# Anharmonic coupling constant and the anomalous isotope coefficient

For a superconductor with one vibrating species of mass $M$, the isotope coefficient is defined as

$$\alpha=-\frac{d\ln T_c}{d\ln M}.$$

A negative $\alpha$ means that the heavier isotope has the higher transition temperature $T_c$. We derive the coupling constant $\lambda$ for an anharmonic well, find its dependence on $M$, and obtain $\alpha$. At each **Predict** prompt, work out an answer before reading on.

## 1. Premises

**Premise 1: independent oscillators.** Each of the $N_c$ cells of the crystal holds one oscillator with the Hamiltonian

$$H=-\frac{\hbar^2}{2M}\frac{d^2}{dx^2}+V(x).$$

The well $V$ is even, confining and independent of $M$. It is the full potential felt by the atom and receives no further renormalisation from the electrons. The eigenstates $|n\rangle$ have energies $E_0<E_1<\dots$, and we write

$$\Omega_n=E_n-E_0,\qquad x_{n0}=\langle n|x|0\rangle .$$

State $n$ has parity $(-1)^n$, so $x_{n0}$ vanishes for even $n$, including $n=0$.

**Premise 2: linear coupling.** The displacement $x_j$ in the cell at $\mathbf R_j$ scatters electrons of spin $\sigma$ through

$$H_{\rm int}=\frac1{N_c}\sum_{j,\mathbf k,\mathbf k',\sigma} I_{\mathbf k\mathbf k'}\,e^{i(\mathbf k-\mathbf k')\cdot\mathbf R_j}\,x_j\,c^\dagger_{\mathbf k'\sigma}c_{\mathbf k\sigma}.$$

The density of states $N(0)$, per cell and per spin, is constant near the Fermi level. With $\langle I^2\rangle$ the Fermi-surface average of $|I_{\mathbf k\mathbf k'}|^2$, we define $\eta=N(0)\langle I^2\rangle$. This quantity has the units of a spring constant and is taken to be independent of $M$.

**Premise 3: isotropic Migdal–Eliashberg theory.** The electron self-energy contains one oscillator propagator. Vertex corrections and connected correlations of four or more displacements are omitted.

**Premise 4: ground-state oscillators.** We take $k_BT\ll\Omega_1$ and drop the thermal population of the excited levels.

**Premise 5: fixed Coulomb pseudopotential.** The repulsion is a constant $\mu^*\ge0$ that acts below a cutoff $\omega_c$. The cutoff is a fixed multiple of the mean excitation energy $\Omega$ defined in Section 4, and $\mu^*$ is held fixed when $M$ changes.

All frequencies are expressed as energies, so imaginary time $\tau$ is an inverse energy.

## 2. The coupling constant

> **Predict.** In a harmonic well, $x$ connects the ground state to one excited state. What form does the propagator take when $x$ connects it to many?

By Premise 4, the time-ordered correlation function is a ground-state expectation value. With $x(\tau)=e^{H\tau}xe^{-H\tau}$, inserting a complete set of states gives

$$D(\tau)=\langle0|T_\tau\,x(\tau)x(0)|0\rangle=\sum_{n>0}|x_{n0}|^2e^{-\Omega_n|\tau|}.$$

Each exponential has the Fourier transform

$$\int_{-\infty}^{\infty}e^{i\nu\tau}e^{-\Omega_n|\tau|}\,d\tau=\frac1{\Omega_n-i\nu}+\frac1{\Omega_n+i\nu}=\frac{2\Omega_n}{\Omega_n^2+\nu^2}.$$

The propagator is therefore a sum of harmonic propagators, one for each allowed transition out of the ground state.

In the self-energy of Premise 3, the two vertices supply $|I_{\mathbf k\mathbf k'}|^2$. Both lie in the same cell, because different oscillators are uncorrelated. The sum over intermediate electron states supplies $N(0)$ and the Fermi-surface average. The kernel of the Eliashberg equations is thus $\eta$ times the propagator:

$$\lambda(\nu)=\eta\sum_{n>0}\frac{2\Omega_n|x_{n0}|^2}{\Omega_n^2+\nu^2}.\tag{1}$$

The coupling constant is the value of the kernel at $\nu=0$:

$$\boxed{\;\lambda=N(0)\langle I^2\rangle\sum_{n>0}\frac{2|\langle n|x|0\rangle|^2}{E_n-E_0}\;}\tag{2}$$

## 3. The meaning of the sum

> **Predict.** The sum in (2) has squared matrix elements over energy differences, as in second-order perturbation theory. Which perturbation produces it, and which response does it measure?

Apply a static force $F$, so that $H$ becomes $H-Fx$. The first-order shift vanishes because $x_{00}=0$. To second order,

$$E_0(F)=E_0-F^2\sum_{n>0}\frac{|x_{n0}|^2}{\Omega_n}.$$

The Hellmann–Feynman theorem gives $\langle x\rangle=-dE_0/dF$. The static susceptibility is then

$$\chi=\left.\frac{d\langle x\rangle}{dF}\right|_{F=0}=\sum_{n>0}\frac{2|x_{n0}|^2}{\Omega_n},\qquad\text{so that}\qquad\lambda=\eta\chi.\tag{3}$$

Since $\eta$ is independent of $M$, the whole mass dependence of $\lambda$ is that of the oscillator's displacement per unit force.

> **Predict.** For $V=\kappa x^2/2$, both $|x_{10}|^2$ and $\Omega_1$ depend on the mass. Does their ratio?

With $\omega_h=\sqrt{\kappa/M}$, the single nonzero matrix element is $|x_{10}|^2=\hbar/(2M\omega_h)$, and $\Omega_1=\hbar\omega_h$. Hence

$$\chi=\frac1{M\omega_h^2}=\frac1\kappa,\qquad\lambda=\frac\eta\kappa .$$

The mass cancels. Completing the square shows why: the force shifts the parabola by $F/\kappa$ without changing its shape, and the ground state shifts by the same amount whatever its width.

## 4. A sum rule ties the coupling to the frequency

Define normalised weights and a mean excitation energy by

$$w_n=\frac{2|x_{n0}|^2}{\chi\,\Omega_n},\qquad\sum_{n>0}w_n=1,\qquad\Omega^2=\sum_{n>0}w_n\Omega_n^2 .$$

The kernel (1) then separates into a strength and a shape:

$$\lambda(\nu)=\lambda\sum_{n>0}\frac{w_n}{1+(\nu/\Omega_n)^2}.\tag{4}$$

> **Predict.** Can $\lambda$ and $\Omega$ vary with mass independently of each other? Evaluate $[x,[H,x]]$ to decide.

The potential commutes with $x$, so $[H,x]=-(\hbar^2/M)\,d/dx$ and $[x,[H,x]]=\hbar^2/M$. Written out, the double commutator is $2xHx-x^2H-Hx^2$. Taking its ground-state expectation value and inserting a complete set of states gives the Thomas–Reiche–Kuhn sum rule,

$$\sum_{n>0}2\Omega_n|x_{n0}|^2=\frac{\hbar^2}{M}.\tag{5}$$

By the definition of the weights, the left side equals $\chi\Omega^2$. Therefore

$$\Omega=\frac{\hbar}{\sqrt{M\chi}},\qquad\lambda=\frac{\eta\hbar^2}{M\Omega^2}.\tag{6}$$

Introduce the two mass exponents

$$r=-\frac{d\ln\Omega}{d\ln M},\qquad s=\frac{d\ln\lambda}{d\ln M}.$$

The logarithmic derivative of (6) gives

$$s=2r-1.\tag{7}$$

The two exponents are tied together. If $\Omega$ falls faster than $M^{-1/2}$, then $\lambda$ grows with mass.

## 5. Mass scaling in a power-law well

Take $V=b|x|^p$ with $b>0$ and $p>0$.

> **Predict.** Find $r$ and $s$ without solving the Schrödinger equation. Which length makes the kinetic and potential energies comparable?

Put $x=\ell y$ and choose $\ell$ so that the two terms of $H$ have a common coefficient, $\hbar^2/(M\ell^2)=b\ell^p\equiv\varepsilon$. This gives

$$\ell=\left(\frac{\hbar^2}{Mb}\right)^{1/(p+2)},\qquad\varepsilon=b\ell^p\propto M^{-p/(p+2)},\tag{8}$$

$$H=\varepsilon h,\qquad h=-\frac12\frac{d^2}{dy^2}+|y|^p .$$

The operator $h$ contains no mass. Its excitation energies $d_n$ and matrix elements $y_{n0}$ are therefore pure numbers fixed by $p$. Substituting $\Omega_n=\varepsilon d_n$ and $x_{n0}=\ell y_{n0}$ into (3) and (6) yields

$$\chi=c_p\frac{\ell^2}{\varepsilon},\qquad\Omega=\frac{\varepsilon}{\sqrt{c_p}},\qquad c_p=\sum_{n>0}\frac{2|y_{n0}|^2}{d_n}.\tag{9}$$

Since $\ell^2\propto M^{-2/(p+2)}$, the exponents are

$$r=\frac{p}{p+2},\qquad s=\frac{p-2}{p+2},\tag{10}$$

in agreement with (7). Within this family, $\lambda$ depends on mass unless $p=2$. It rises with $M$ for $p>2$ and falls for $p<2$.

For the pure quartic well, $p=4$,

$$\ell\propto M^{-1/6},\qquad\Omega\propto M^{-2/3},\qquad\lambda\propto M^{1/3}.$$

Here (9) reads $\chi=c_4/(b\ell^2)$, which is inversely proportional to the curvature $V''(\ell)=12b\ell^2$. A heavier atom has a narrower ground state, samples a flatter part of the well, and yields more to a given force.

## 6. The isotope coefficient

With the Matsubara energies $\omega_m=(2m+1)\pi k_BT$, the linearised Eliashberg equations for the renormalisation $Z_m$ and the gap $\Delta_m$ are

$$Z_m=1+\frac{\pi k_BT}{\omega_m}\sum_{m'}\lambda(\omega_m-\omega_{m'})\,\mathrm{sgn}\,\omega_{m'},\tag{11}$$

$$Z_m\Delta_m=\pi k_BT\sum_{m'}\left[\lambda(\omega_m-\omega_{m'})-\mu^*\theta(\omega_c-|\omega_{m'}|)\right]\frac{\Delta_{m'}}{|\omega_{m'}|},\tag{12}$$

where $\theta$ is the unit step. The transition temperature is the highest $T$ at which a nonzero $\Delta_m$ solves them.

> **Predict.** Measure every energy in units of $\Omega$. Where does the mass still appear in (11) and (12)?

For a power-law well, the weights $w_n=2|y_{n0}|^2/(c_pd_n)$ and the ratios $\Omega_n/\Omega=d_n\sqrt{c_p}$ are independent of $M$. So is $\omega_c/\Omega$, by Premise 5. With the kernel (4), the equations at fixed $p$ and $\omega_c/\Omega$ then contain three variables: $k_BT/\Omega$, $\lambda$ and $\mu^*$. Their solution has the form

$$k_BT_c=\Omega\,\Phi(\lambda,\mu^*),\tag{13}$$

with a function $\Phi$ that has no further dependence on mass. Wherever $\Phi$ is positive and differentiable, define

$$\Lambda=\left(\frac{\partial\ln T_c}{\partial\ln\lambda}\right)_{\Omega,\mu^*}.$$

Take the logarithm of (13) and differentiate with respect to $\ln M$ at fixed $\mu^*$. The chain rule gives

$$\boxed{\;\alpha=-\frac{d\ln\Omega}{d\ln M}-\left(\frac{\partial\ln T_c}{\partial\ln\lambda}\right)_{\Omega,\mu^*}\frac{d\ln\lambda}{d\ln M}=r-s\Lambda\;}\tag{14}$$

This holds for power-law wells under Premises 1 to 5. The first term comes from the change of the energy scale, and the second from the change of the coupling.

For the harmonic well, $r=1/2$ and $s=0$, so $\alpha=1/2$ whatever the value of $\Lambda$. For the quartic well,

$$\alpha=\frac23-\frac{\Lambda}{3}.\tag{15}$$

The quartic coefficient lies below $1/2$ when $\Lambda>1/2$, and it is negative when $\Lambda>2$.

## 7. When the sign reverses

A closed form for $\Lambda$ follows from one more premise.

**Premise 6: square-well kernel.** In the gap equation (12), the kernel is replaced by the constant $\lambda$ when both $|\omega_m|$ and $|\omega_{m'}|$ are below $\Omega$, and by zero otherwise. In $Z_m$ it is replaced by $\lambda$ in the terms that survive the cancellation between positive and negative $\omega_{m'}$. We set $\omega_c=\Omega$ and take $\lambda>\mu^*$ and $k_BT_c\ll\Omega$.

> **Predict.** What are $Z_m$ and $T_c$ under this premise?

The kernel (4) is even in $\nu$. For $m\ge0$, the terms of (11) with $|m-m'|>m$ therefore cancel in pairs. The $2m+1$ remaining terms each contribute $\lambda$, and the prefactor is $1/(2m+1)$. Hence $Z_m=1+\lambda$.

Below the cutoff, the right side of (12) is now independent of $m$, so the gap is a constant and divides out:

$$1+\lambda=(\lambda-\mu^*)\sum_{m=0}^{J-1}\frac1{m+1/2}.$$

Here $J$ counts the positive Matsubara energies below $\Omega$. The sum equals $2S_{2J}-S_J$, where $S_J=1+1/2+\dots+1/J$. For large $J$, $S_J$ approaches $\ln J+\gamma$, with $\gamma$ Euler's constant, so the sum approaches $\ln(4e^\gamma J)$. We use this large-$J$ form and treat $J=\Omega/(2\pi k_BT_c)$ as continuous. Solving for $T_c$ gives

$$k_BT_c=\frac{2e^\gamma}{\pi}\,\Omega\,\exp\left(-\frac{1+\lambda}{\lambda-\mu^*}\right).\tag{16}$$

This has the form (13) regardless of the weights $w_n$. Under Premise 6, equation (14) therefore extends to every well allowed by Premise 1.

> **Predict.** In the quartic well, is a negative $\alpha$ favoured by weak or by strong coupling?

The derivative of the exponent in (16) with respect to $\lambda$ is $(1+\mu^*)/(\lambda-\mu^*)^2$. Thus

$$\Lambda=\frac{\lambda(1+\mu^*)}{(\lambda-\mu^*)^2},\qquad\frac{d\Lambda}{d\lambda}=-\frac{(1+\mu^*)(\lambda+\mu^*)}{(\lambda-\mu^*)^3}<0.\tag{17}$$

Weak coupling makes $T_c$ more sensitive to $\lambda$. Since $\alpha=r-s\Lambda$, it lowers $\alpha$ at fixed $r$ and $s$ when $\lambda$ grows with mass ($s>0$). For the quartic well,

$$\boxed{\;\alpha=\frac23-\frac{\lambda(1+\mu^*)}{3(\lambda-\mu^*)^2}\;}\tag{18}$$

Setting $\alpha=0$ gives $2\lambda^2-(1+5\mu^*)\lambda+2\mu^{*2}=0$, whose larger root is

$$\lambda_c=\frac{1+5\mu^*+\sqrt{(1+\mu^*)(1+9\mu^*)}}{4}.\tag{19}$$

This root exceeds $\mu^*$, and the product of the two roots is $\mu^{*2}$. The smaller root therefore lies outside the range $\lambda>\mu^*$. It follows that $\alpha<0$ for $\mu^*<\lambda<\lambda_c$. At $\mu^*=0$ the threshold is $\lambda_c=1/2$, so the reversal needs no Coulomb repulsion. Because $\lambda$ grows with $M$, the $T_c$ of (16) rises with mass until $\lambda=\lambda_c$ and falls thereafter.

> **Predict.** Suppose that the bare repulsion is held fixed in place of $\mu^*$. Does the change raise or lower $\alpha$?

For a constant repulsion $\mu$ acting up to a mass-independent electronic energy $E_B>\Omega$, the Morel–Anderson relation is $1/\mu^*=1/\mu+\ln(E_B/\Omega)$. It gives $d\mu^*/d\ln M=-r\mu^{*2}$. From (16), $\partial\ln T_c/\partial\mu^*=-(1+\lambda)/(\lambda-\mu^*)^2$. The chain rule then adds to (14) the term

$$\delta\alpha=-\frac{r\,\mu^{*2}(1+\lambda)}{(\lambda-\mu^*)^2}.$$

For $r>0$ and $\mu^*>0$ this lowers $\alpha$, so a coefficient that is negative at fixed $\mu^*$ stays negative.

## 8. Numerical illustration: a pure quartic well

Consider a model under Premises 1 to 6 with $V=bx^4$. Its assumed parameters are $b$ = 10 eV/Å⁴, $\eta$ = 1 eV/Å² and a fixed $\mu^*$ = 0.1. We compare the masses $M_1$ = 1 amu and $M_2$ = 2 amu.

The constant $c_4$ comes from diagonalising $h$, here in a basis of 33 sinc functions centred on a symmetric grid of spacing 0.25 in $y$. Write $f_n=2d_n|y_{n0}|^2$. The sum rule (5) becomes $\sum_nf_n=1$, and (9) becomes $c_4=\sum_nf_n/d_n^2$.

| $n$ | $d_n$ | $f_n$ | $f_n/d_n^2$ |
|---|---|---|---|
| 1 | 1.726 | 0.9888 | 0.3320 |
| 3 | 6.668 | 0.0112 | 2.51 × 10⁻⁴ |
| 5 | 12.71 | 4.70 × 10⁻⁵ | 2.91 × 10⁻⁷ |

The remaining odd levels have $d_n\ge d_7$, so together they add at most $(1-f_1-f_3-f_5)/d_7^2$, which is 4.0 × 10⁻¹⁰. Summing the last column gives $c_4$ = 0.3323.

> **Predict.** Equation (19) gives $\lambda_c$ = 0.736. The lighter isotope has $\lambda$ = 0.444, and doubling the mass multiplies $\lambda$ by $2^{1/3}$. Which isotope has the higher $T_c$?

Equations (8), (9), (3) and (16) to (18) give the following values for the model.

| Quantity | $M_1$ | $M_2$ |
|---|---|---|
| $\ell$ (Å) | 0.273 | 0.244 |
| $\varepsilon$ (meV) | 55.9 | 35.2 |
| $\Omega$ (meV) | 97.0 | 61.1 |
| $\chi$ (Å²/eV) | 0.444 | 0.560 |
| $\lambda$ | 0.444 | 0.560 |
| $T_c$ (K) | 19.3 | 27.1 |
| $\Lambda$ | 4.12 | 2.91 |
| $\alpha$ | −0.707 | −0.304 |

The ratio $k_BT_c/\Omega$ is 0.017 for the lighter isotope and 0.038 for the heavier, consistent with Premise 6. The Boltzmann factors $e^{-\Omega_1/k_BT_c}$ are 6 × 10⁻²⁶ and 5 × 10⁻¹², consistent with Premise 4.

Both couplings lie below $\lambda_c$, so $T_c$ rises over the whole interval of mass. Doubling the mass multiplies the prefactor of (16) by 0.630 and the exponential by 2.23, which together raise $T_c$ by a factor of 1.40. The isotope coefficient of the pair is the average of (18) over $\ln M$ between the two masses,

$$\bar\alpha=-\frac{\ln[T_c(M_2)/T_c(M_1)]}{\ln(M_2/M_1)}.$$

For this quartic model $\bar\alpha$ = −0.491, whereas a harmonic well under the same premises gives $1/2$.

The plot below shows $T_c$ from (16) against $M$ at fixed $b$, $\eta$ and $\mu^*$ = 0.1, on logarithmic axes, so that the slope of each curve is $-\alpha$. In the quartic well $T_c$ rises until $\lambda$ reaches $\lambda_c$, at $M=M_1(\lambda_c/\lambda_1)^3$ = 4.5 amu with $\lambda_1$ the coupling at $M_1$, and falls slowly beyond it. In a harmonic well chosen to have the same $\Omega$ and $\lambda$ at $M_1$, it falls as $M^{-1/2}$ throughout.

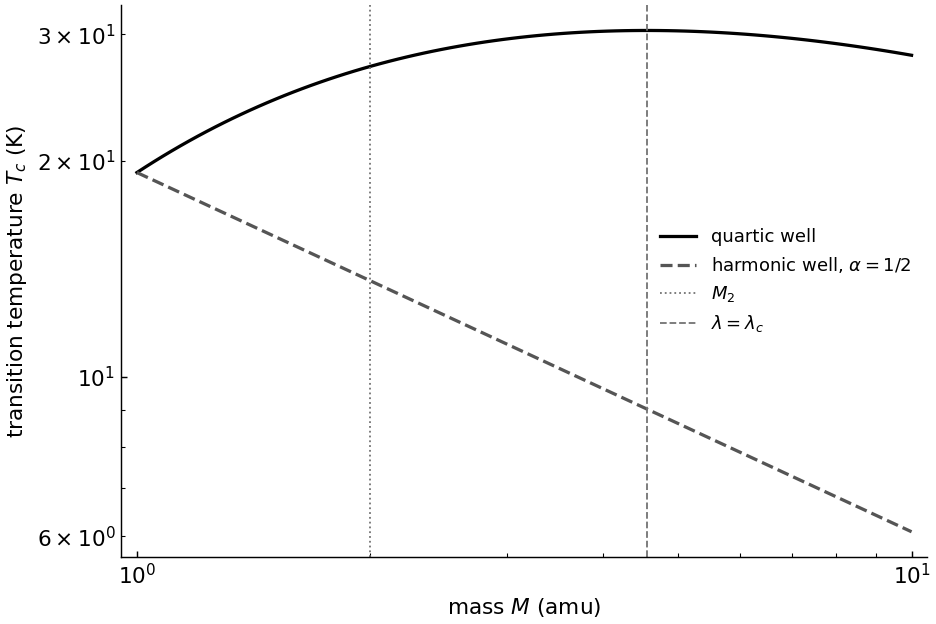

